Appendix. Existence and scaling of the Pekar polaron

1. Premises and the functional

One electron, of charge −e and normalised wave function Ψ, moves in an isotropic parabolic band of mass m_b. The crystal is an infinite dielectric continuum with static dielectric constant ε_s and high-frequency dielectric constant ε_∞ < ε_s. The lattice polarisation is a static classical field, described by its electrostatic potential φ, which vanishes at infinity. Energies are measured from the band edge of the unpolarised crystal. In SI units the energy of the model is

W[Ψ, φ] = (ħ²/2m_b) ∫|∇Ψ|² − e ∫φ|Ψ|² + (ε₀ε̄/2) ∫|∇φ|²,   1/ε̄ = 1/ε_∞ − 1/ε_s.   (1)

Integrals without limits extend over ℝ³. Define the coupling constant g = e²/(4πε₀ε̄) and the Coulomb form

D(ρ, σ) = ∬ ρ(x)σ(y)/|x − y| d³x d³y.

Let φ_Ψ solve −ε₀ε̄ Δφ_Ψ = e|Ψ|². It is the potential of the charge −e|Ψ|² screened by ε_s, less the potential of the same charge screened by ε_∞. Integration by parts gives ε₀ε̄ ∫|∇φ_Ψ|² = gD(|Ψ|², |Ψ|²), and completing the square turns the last two terms of (1) into

(ε₀ε̄/2) ∫|∇(φ − φ_Ψ)|² − (g/2) D(|Ψ|², |Ψ|²).

The minimum over φ therefore lies at φ = φ_Ψ. There the field stores the energy gD/2 and the coupling term equals −gD.

Take as units of length and energy

a* = ħ²/(m_b g),   W* = m_b g²/ħ².

For a longitudinal optical phonon frequency ω, the Fröhlich constant is defined by α = (g/2ħω)(2m_b ω/ħ)^(1/2). Squaring this definition gives

W* = 2α²ħω.   (2)

Put Ψ(a*x) = (a*)^(−3/2) ψ(x) and ρ = |ψ|². The energy minimised over φ, in units of W*, is the Pekar functional

ℰ[ψ] = T[ψ] − U[ψ],   T[ψ] = ½ ∫|∇ψ|²,   U[ψ] = ½ D(ρ, ρ).   (3)

Its domain is the Sobolev space H¹ of square-integrable functions with square-integrable gradient. The Lᵖ norm is written ‖·‖_p. To compare an electron with its fragments we allow any norm m = ∫ρ > 0 and define

E(m) = infimum of ℰ[ψ] over all ψ in H¹ with ∫|ψ|² = m.

The polaron energy of the model is W_P = E(1) W*.

Theorem. The infimum is finite and obeys E(m) = m³E(1) < 0. Every minimising sequence has a subsequence that, after suitable translations, converges in H¹ to a minimiser. Every minimiser satisfies T = −E(m) and U = −2E(m).

2. Boundedness below

We use two known inequalities in three dimensions, with their sharp constants. The Sobolev inequality, for ψ in H¹, and the Hardy–Littlewood–Sobolev inequality, for ρ in L^(6/5), read

S ‖ψ‖₆² ≤ ‖∇ψ‖₂²,   D(ρ, ρ) ≤ (4π/S) (‖ρ‖_(6/5))²,   S = 3(π/2)^(4/3).

For ρ = |ψ|² one has (‖ρ‖_(6/5))² = (‖ψ‖_(12/5))⁴. Since 5/12 = (3/4)(1/2) + (1/4)(1/6), Hölder's inequality gives

(‖ψ‖_(12/5))⁴ ≤ ‖ψ‖₂³ ‖ψ‖₆.

Write k = ‖∇ψ‖₂, so that T = k²/2. The three inequalities combine to

D(ρ, ρ) ≤ C m^(3/2) k,   C = 4π/S^(3/2) = 16/(3√3 π).   (4)

Thus ℰ is finite on H¹, and

ℰ[ψ] ≥ ½k² − ½C m^(3/2) k = ½(k − ½C m^(3/2))² − C²m³/8.   (5)

Two consequences follow. Dropping the square gives

E(m) ≥ −C²m³/8 = −32m³/(27π²).   (6)

Also, by the first form of (5), a function with m = 1 and ℰ[ψ] < 0 has k < C.

3. Scaling, negativity and strict subadditivity

For ψ of unit norm put ψ_m(x) = m²ψ(mx). Substituting x′ = mx multiplies the norm by m⁴m⁻³ = m and the kinetic energy by m⁴m²m⁻³ = m³. In the Coulomb form the two densities supply m⁸, the two volume elements m⁻⁶ and the kernel m, which again makes m³. The map is a bijection from the functions of norm 1 to those of norm m, so

E(m) = m³E(1).   (7)

It also carries minimising sequences to minimising sequences and translates to translates. It therefore suffices to prove the theorem for m = 1.

To find the sign of E(1), take the normalised Gaussian

ψ(x) = (β²/π)^(3/4) exp(−β²|x|²/2),   β > 0.

Its mean square radius is 3/(2β²). Since ∇ψ = −β²xψ, its kinetic energy is T = 3β²/4. If x and y are distributed independently with density |ψ|², their difference has the Gaussian density of twice the variance, (β²/2π)^(3/2) exp(−β²r²/2) with r = |x − y|. The form D is the mean of 1/r in this density, whence

U = 2π (β²/2π)^(3/2) ∫₀^∞ r exp(−β²r²/2) dr = β/√(2π).

The energy 3β²/4 − β/√(2π) is least at β = 2/(3√(2π)), and its value there gives

E(1) ≤ −1/(6π) < 0.   (8)

For 0 < m < 1, the identity m³ + (1 − m)³ = 1 − 3m(1 − m) together with (7) and (8) yields

E(m) + E(1 − m) − E(1) = 3m(1 − m)|E(1)| > 0.   (9)

This is strict subadditivity: dividing the norm between two parts that do not interact raises the infimum of the energy.

4. The concentration function

Let ψ_n be a minimising sequence, so that ‖ψ_n‖₂ = 1 and ℰ[ψ_n] → E(1), and let ρ_n = |ψ_n|². By (8) we may discard finitely many terms and assume ℰ[ψ_n] < 0. Section 2 then gives ‖∇ψ_n‖₂ < C, so the sequence is bounded in H¹.

A bounded sequence has a weakly convergent subsequence, but its limit need not have unit norm. Indeed, the translates of a fixed function along a path to infinity all have the same energy and converge weakly to zero. Following the concentration-compactness method of Lions, we measure localisation in a way that does not depend on position. With B(y, R) the ball of centre y and radius R, let

Q_n(R) = supremum over y of ∫_B(y,R) ρ_n.

Each Q_n is nondecreasing, with values between 0 and 1. By Helly's selection theorem a subsequence converges at every R > 0 to a nondecreasing function Q(R). Here and below, subsequences keep the label n. Define

μ = limit of Q(R) as R → ∞,   0 ≤ μ ≤ 1.

There are three cases: vanishing (μ = 0), dichotomy (0 < μ < 1) and compactness (μ = 1).

One estimate serves in all three. Hardy's inequality states that ∫|ψ(y)|²/|x − y|² d³y ≤ 4‖∇ψ‖₂² for ψ in H¹ and any point x. If ‖∇ψ‖₂ ≤ C, then for any measurable set A the Cauchy–Schwarz inequality gives

∫_A ρ(y)/|x − y| d³y ≤ (∫_A ρ)^(1/2) (∫ρ(y)/|x − y|² d³y)^(1/2) ≤ 2C (∫_A ρ)^(1/2).   (10)

5. Negativity excludes vanishing

Split the potential V_n(x) = ∫ρ_n(y)/|x − y| d³y into the contributions of B(x, R) and of its complement. Estimate (10) applies to the first, and in the second the kernel is at most 1/R. Hence, at every x,

V_n(x) ≤ 2C Q_n(R)^(1/2) + 1/R.

Because T ≥ 0 and U[ψ_n] = ½ ∫ρ_n V_n, it follows that

ℰ[ψ_n] ≥ −C Q_n(R)^(1/2) − 1/(2R).

Let first n → ∞ and then R → ∞. The result is E(1) ≥ −C√μ. Since E(1) < 0,

μ ≥ (E(1)/C)² > 0.   (11)

6. Strict subadditivity excludes dichotomy

Suppose that 0 < μ < 1, and fix a positive δ smaller than both μ and 1 − μ. Choose R ≥ 1/δ with Q(R) > μ − δ. Since Q(3R) ≤ μ, for all large n we have Q_n(R) > μ − δ and Q_n(3R) < μ + δ. There are then centres y_n such that

μ − δ < ∫_B(y_n,R) ρ_n ≤ ∫_B(y_n,3R) ρ_n < μ + δ.   (12)

The shell R ≤ |x − y_n| ≤ 3R therefore carries a norm below 2δ.

Let the angle θ(x) equal 0 for |x − y_n| ≤ R and π/2 for |x − y_n| ≥ 2R, and let it rise linearly with the radius in between. Then |∇θ| ≤ π/(2R). Cut the wave function into an inner and an outer part,

u = ψ_n cos θ,   v = ψ_n sin θ.

Both belong to H¹, because cos θ and sin θ are bounded Lipschitz functions, and |u|² + |v|² = ρ_n. The inner norm m_n = ∫|u|² lies between μ − δ and μ + δ by (12), and the outer norm is 1 − m_n.

The gradients are ∇u = cos θ ∇ψ_n − ψ_n sin θ ∇θ and ∇v = sin θ ∇ψ_n + ψ_n cos θ ∇θ. The mixed terms cancel in the sum of their squares, leaving

|∇u|² + |∇v|² = |∇ψ_n|² + ρ_n|∇θ|².

Integration gives

T[ψ_n] ≥ T[u] + T[v] − π²/(8R²).   (13)

Since D is bilinear and symmetric,

U[ψ_n] = U[u] + U[v] + D(|u|², |v|²).

To bound the last term, take x in B(y_n, 2R), outside which u vanishes. The density |v|² is zero inside B(y_n, R) and nowhere exceeds ρ_n. By (10), its part in the shell produces at x a potential of at most 2C√(2δ). Its part outside B(y_n, 3R) lies at a distance of at least R from x and produces at most 1/R. Integrating against |u|², whose integral is below 1, we obtain

D(|u|², |v|²) ≤ 2C√(2δ) + 1/R.   (14)

Now combine (13) and (14), and use 1/R ≤ δ, ℰ[u] ≥ E(m_n) and ℰ[v] ≥ E(1 − m_n):

ℰ[ψ_n] ≥ E(m_n) + E(1 − m_n) − η,   η = π²δ²/8 + δ + 2C√(2δ).

By (9) and the bounds on m_n,

ℰ[ψ_n] − E(1) ≥ 3(μ − δ)(1 − μ − δ)|E(1)| − η.

The left side tends to zero as n → ∞. Letting δ → 0 afterwards sends η to zero and leaves 3μ(1 − μ)|E(1)| ≤ 0, which contradicts 0 < μ < 1. Together with (11), this proves μ = 1.

7. Compactness and existence of a minimiser

Choose R₀ with Q(R₀) > 1/2. For large n there are centres y_n such that B(y_n, R₀) carries a norm above 1/2. Translate each ψ_n so that y_n = 0; this changes neither its norm nor its energy.

Given 0 < δ < 1/2, choose R with Q(R) > 1 − δ. For large n some ball of radius R carries a norm above 1 − δ. It must meet B(0, R₀), since otherwise the total norm would exceed 1. It is therefore contained in B(0, R₀ + 2R), and

∫_B(0,R₀+2R) ρ_n > 1 − δ for all large n.   (15)

Pass to a subsequence that converges weakly in H¹ to a function ψ. By the Rellich–Kondrachov theorem it converges strongly in L² on every ball, so (15) gives ‖ψ‖₂² ≥ 1 − δ for every such δ. Weak lower semicontinuity of the norm gives ‖ψ‖₂ ≤ 1. Hence ‖ψ‖₂ = 1. In a Hilbert space, weak convergence and convergence of the norms imply strong convergence, so ‖ψ_n − ψ‖₂ → 0.

Weak lower semicontinuity, applied to the gradients, also gives

T[ψ] ≤ lim inf T[ψ_n],   (16)

and in particular ‖∇ψ‖₂ ≤ C. By (10) with A = ℝ³, the potential of ρ_n + ρ is then at most 4C. The Cauchy–Schwarz inequality gives ‖ρ_n − ρ‖₁ ≤ 2‖ψ_n − ψ‖₂. Therefore

|U[ψ_n] − U[ψ]| = ½|D(ρ_n − ρ, ρ_n + ρ)| ≤ 4C‖ψ_n − ψ‖₂ → 0.   (17)

From (16) and (17), ℰ[ψ] ≤ lim ℰ[ψ_n] = E(1). Since ψ has unit norm, ℰ[ψ] ≥ E(1) as well, and ψ is a minimiser.

Finally, T[ψ_n] = ℰ[ψ_n] + U[ψ_n] tends to ℰ[ψ] + U[ψ] = T[ψ]. The gradients thus converge weakly and their norms converge, so they converge strongly. The translated subsequence converges to ψ in H¹.

8. Virial relation and eigenvalue

The dilation ψ(x) → s^(3/2)ψ(sx), with s > 0, preserves the norm. It multiplies T by s² and U by s. For any normalised ψ the resulting energy s²T − sU is least at s = U/(2T), so that

E(1) ≤ −U²/(4T).   (18)

For a minimiser the least value must occur at s = 1. Hence U = 2T, and

T = −E(1),   U = −2E(1).   (19)

Under the map of Section 3, T, U and E all acquire the factor m³. This completes the proof of the theorem.

Because |∇|ψ|| ≤ |∇ψ| almost everywhere, |ψ| is a minimiser whenever ψ is, and we may take ψ real and nonnegative. A real variation χ in H¹ changes ℰ at first order by ∫∇ψ·∇χ − 2∫Vψχ, where V(x) = ∫ρ(y)/|x − y| d³y. It changes the norm by 2∫ψχ. With a Lagrange multiplier λ, the minimiser therefore satisfies, in the weak sense,

−½Δψ − Vψ = λψ.

Taking χ = ψ gives λ = T − 2U = 3E(1), which is the derivative of (7) at m = 1. This is the electron's eigenvalue in the potential well of the fixed polarisation. By Section 1, U is the energy stored in the field and −2U is the coupling energy. The magnitudes of the four energies stand in the ratio

T : U : |λ| : 2U = 1 : 2 : 3 : 4.   (20)

Relations (6) and (19) also limit how small the polaron can be. They give ‖∇ψ‖₂² = −2E(1) ≤ C²/4. The uncertainty relation r_rms ‖∇ψ‖₂ ≥ 3/2 holds for the root-mean-square radius about any point, so

r_rms ≥ 3/C = 9√3 π/16   (21)

in units of a*.

9. Bounds on the energy

By (2) and (8), the Gaussian gives W_P ≤ −α²ħω/(3π). To lower this bound, apply (18) to the radial function

ψ = f(r)/√(4πν),   f(r) = (1 + r + r²/2) exp(−r),   ν = ∫₀^∞ r²f² dr,

for which f′ = −(r²/2) exp(−r). The average of 1/|x − y| over directions is the reciprocal of the larger of the two radii. The two orderings of the radii contribute equally to D, so

T = (1/2ν) ∫₀^∞ r²f′² dr,   U = (1/ν²) ∫₀^∞ r²f(r)² [∫_r^∞ t f(t)² dt] dr.

All the integrands are polynomials times exponentials. They give ν = 5.78125, T = 0.12162 and U = 0.16244, and thus U²/(4T) = 0.05424. Multiplying this bound and (6) by W* = 2α²ħω, we find

−0.2402 α²ħω ≤ W_P ≤ −0.1085 α²ħω.   (22)

The coefficient on the left is 64/(27π²). The one on the right exceeds the Gaussian coefficient 1/(3π) = 0.1061, so it gives the stronger upper bound. Under the premises of Section 1, a minimiser exists for every α > 0, and its energy is W_P = 2E(1)α²ħω with E(1) independent of all material parameters.

The gradient norm k = ‖∇ψ‖₂ is varied in the figure by dilation at fixed norm m = 1, and the energies ℰ of the Gaussian and of the trial function built from f are compared with the lower bound (5). The two trial curves lie close together, with minima of −0.05305 and −0.05424 in units of W*, while no normalised function lies below the lowest parabola, whose minimum is −0.1201. The infimum E(1) therefore lies between the two horizontal lines, which correspond to the bounds (22).

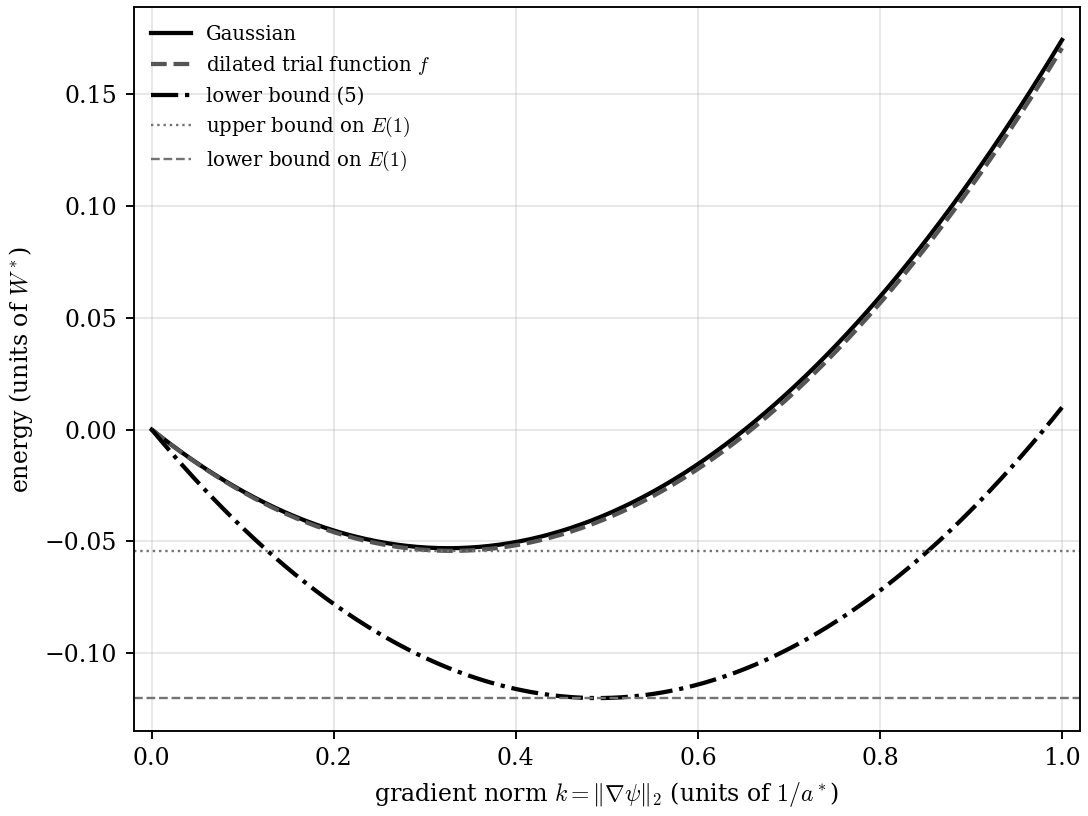

10. Illustration: an electron in KCl

For KCl we use the compiled values ε_s = 4.815 (Andeen 1970), ε_∞ = 2.2 (Pishtshev 2010) and the lattice constant a = 6.29 Å (Wikipedia). As parameters of the model we assume a band mass m_b = 0.4 mₑ, with mₑ the free-electron mass, and a phonon energy ħω = 27 meV. Then

ε̄ = 4.05,   α = 3.50,   a* = 5.36 Å,   W* = 0.663 eV.

The best Gaussian has the energy −α²ħω/(3π) = −35.2 meV and the root-mean-square radius (3/2)√(3π) a* = 24.7 Å. For the minimiser, (22) gives

−79.7 meV ≤ W_P ≤ −36.0 meV.

By (19) and (20), its kinetic energy lies between 36.0 and 79.7 meV. The energy stored in the polarisation lies between 72.0 and 159 meV, and the electron's level lies between 108 and 239 meV below the band edge. By (21), its root-mean-square radius is at least 16.4 Å, or 2.6 lattice constants.

These numbers belong to the model (1), with a static classical polarisation and the assumed mass. The frequency ω enters α but cancels from W* and a*, so at fixed dielectric constants the energies above are proportional to m_b and the radii to 1/m_b.